# Reversible traps at grain boundaries: the assumption of evenly spread traps

**Problem.** A nickel film at 400 K contains dissolved deuterium. Its grains form 10 flat layers, each of thickness $d=$ 100 nm, parallel to the two faces. Deuterium is trapped reversibly at the boundaries between layers. Both faces are held at lattice occupancy $\theta_0=$ 10⁻⁴, and the film starts slightly above this value.

(a) Derive the effective diffusivity and identify where the placement of the traps enters.
(b) Put the traps on the boundary planes and find the equation for the decay rate.
(c) Derive the first correction to the decay rate.
(d) Evaluate it for the film.
(e) Show what happens to the steady permeability.

**Conventions.** $N_L$ and $N_t$ are lattice and trap sites per volume, and $\theta$ and $\theta_t$ are their occupancies. The lattice flux is $-DN_L\,\partial\theta/\partial x$ with constant $D$. A boundary plane has zero width, offers no resistance to crossing, and is in equilibrium with the lattice touching it.

## (a) Where the assumption enters

Equilibrium between singly occupied sites reads

$$\frac{\theta_t}{1-\theta_t}=K\frac{\theta}{1-\theta}\quad\Rightarrow\quad \theta_t=\frac{K\theta}{1+(K-1)\theta},\qquad \frac{d\theta_t}{d\theta}=\frac{K}{[1+(K-1)\theta]^2}.$$

Conservation of deuterium, with traps spread evenly through the volume, gives

$$N_L\frac{\partial\theta}{\partial t}+N_t\frac{\partial\theta_t}{\partial t}=DN_L\frac{\partial^2\theta}{\partial x^2}.$$

Using the equilibrium relation **at every $x$** turns this into $\partial\theta/\partial t=D_{\rm eff}\,\partial^2\theta/\partial x^2$ with

$$D_{\rm eff}=\frac{D}{1+B},\qquad B=\frac{N_t}{N_L}\,\frac{K}{[1+(K-1)\theta]^2}.$$

The step in bold needs traps at every $x$. In the layered film the traps sit on planes a distance $d$ apart, and deuterium inside a grain must diffuse to a plane before it can be trapped. This is the assumption dropped below. Equilibrium at the planes themselves is kept.

## (b) Traps on planes

Write $\theta=\theta_0+u$ with $(K-1)|u|\ll 1+(K-1)\theta_0$. The trap response is then linear, and $B$ is evaluated at $\theta_0$. A plane serves a thickness $d$, so it has $N_td$ traps per area and stores $N_LBd\,u$ per area.

For a mode decaying as $e^{-st}$, the lattice between planes obeys $u''=-\kappa^2u$ with $\kappa^2=s/D$. Let $u_j$ be the value at plane $x_j=jd$. The solution between planes $j$ and $j+1$ is

$$u(x)=\frac{u_j\sin\kappa(x_{j+1}-x)+u_{j+1}\sin\kappa(x-x_j)}{\sin\kappa d}.$$

The slope on the right of plane $j$ minus the slope on its left is therefore

$$[u']_j=\frac{\kappa\,(u_{j+1}+u_{j-1}-2u_j\cos\kappa d)}{\sin\kappa d}.$$

The plane gains what flows in minus what flows out, so $-sBd\,u_j=D[u']_j$.

For $N$ layers the film thickness is $L=Nd$. The choice $u_j=\sin(qjd)$ with $q=\pi/L$ vanishes at both faces and gives $u_{j+1}+u_{j-1}=2u_j\cos qd$. With $z=\kappa d$ the balance becomes

$$\boxed{\cos qd=\cos z-\frac{B}{2}\,z\sin z},\qquad s=\frac{Dz^2}{d^2}.$$

The root with $0<z<\pi/N$ belongs to the mode that has no zero inside the film.

## (c) First correction

Set $Q=(qd)^2$ and $y=z^2$. Multiplying the boxed equation by $-2$, adding 2 to both sides and expanding to second order gives

$$Q-\frac{Q^2}{12}=(1+B)\,y-\frac{1+2B}{12}\,y^2 .$$

The leading order is $y_0=Q/(1+B)$, which is the evenly spread result $s_0=D_{\rm eff}q^2$. Insert $y=y_0(1-\varepsilon)$ and collect the terms in $Q^2$:

$$\varepsilon=\frac{Q}{12}\left[1-\frac{1+2B}{(1+B)^2}\right]=\frac{Q}{12}\left(\frac{B}{1+B}\right)^2 .$$

With $qd=\pi/N$,

$$\boxed{s\simeq D_{\rm eff}\,\frac{\pi^2}{L^2}\,(1-\varepsilon),\qquad \varepsilon=\frac{\pi^2}{12N^2}\left(\frac{B}{1+B}\right)^2}$$

The correction lowers the decay rate: placing the traps on planes slows the transient further. It vanishes for $B=0$, where nothing is trapped. For $B\to\infty$ it tends to $\pi^2/(12N^2)$, which depends on the number of layers alone.

## (d) Size in the film

The trap data are assumed values of a model film, so the results below are the model's:

- binding energy 0.25 eV, with $K=e^{E_b/k_BT}$;
- trap sites per boundary area equal to the lattice sites in a slice of thickness $w=$ 0.5 nm, so that $N_t/N_L=w/d$;
- lattice diffusivity $D=$ 5 × 10⁻¹² m²/s.

| Quantity | Value |
|---|---|
| $K$ | 1410 |
| $N_t/N_L$ | 0.00500 |
| $B$ at $\theta_0$ | 5.42 |
| $D_{\rm eff}$ | 7.79 × 10⁻¹³ m²/s |
| decay time $1/s_0$, traps evenly spread | 0.130 s |
| $\varepsilon$ | 0.586 % |
| added decay time $\varepsilon/s_0$ | 0.763 ms |

The correction for this film is below one per cent. The diffusivity $D$ sets the decay time but cancels from $\varepsilon$.

Keeping $d$ and $B$ fixed and changing the number of layers gives the following reductions of the decay rate, relative to $s_0$:

| Layers $N$ | First correction (%) | Root of the boxed equation in (b) (%) |
|---|---|---|
| 2 | 14.7 | 14.7 |
| 5 | 2.35 | 2.35 |
| 10 | 0.586 | 0.587 |
| 20 | 0.147 | 0.147 |

In each row the two columns agree to within 5 per cent of the reduction itself. Solving $\varepsilon=\eta$ for the number of layers gives

$$N=\frac{\pi}{\sqrt{12\,\eta}}\,\frac{B}{1+B}.$$

For $\eta=1\,\%$ this is 7.7, so the first correction stays below one per cent in model films with more layers than that.

The plot below shows the first correction $\varepsilon$ against $B$ for films of 5, 10 and 20 layers. Each curve rises with $B$ and levels off towards its limit $\pi^2/(12N^2)$. For 10 layers this limit is 0.822 %, so there the first correction stays below one per cent however strong the trapping is.

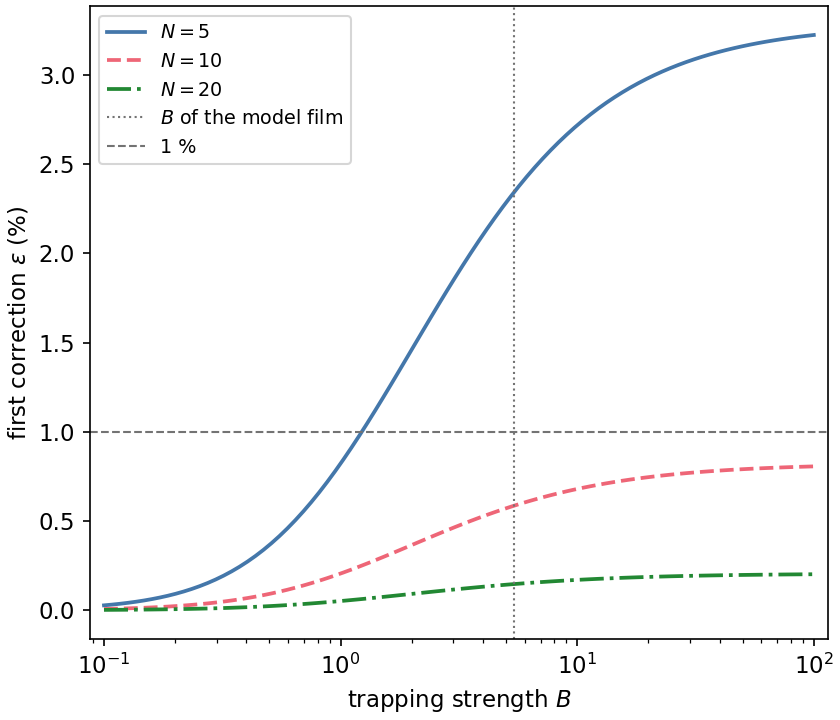

## (e) Steady permeability

In a steady state the content of each plane is constant, so the flux entering a plane equals the flux leaving it. The slope of $\theta$ is then the same in every grain. With the faces held at $\theta_1$ and $\theta_2$,

$$J=\frac{DN_L(\theta_1-\theta_2)}{L}.$$

Neither $B$ nor $d$ appears. Trapping therefore leaves the steady lattice permeability unchanged, whether the traps are evenly spread or gathered on planes. Their placement changes the transient, by the factor $1-\varepsilon$ to first order in $Q$.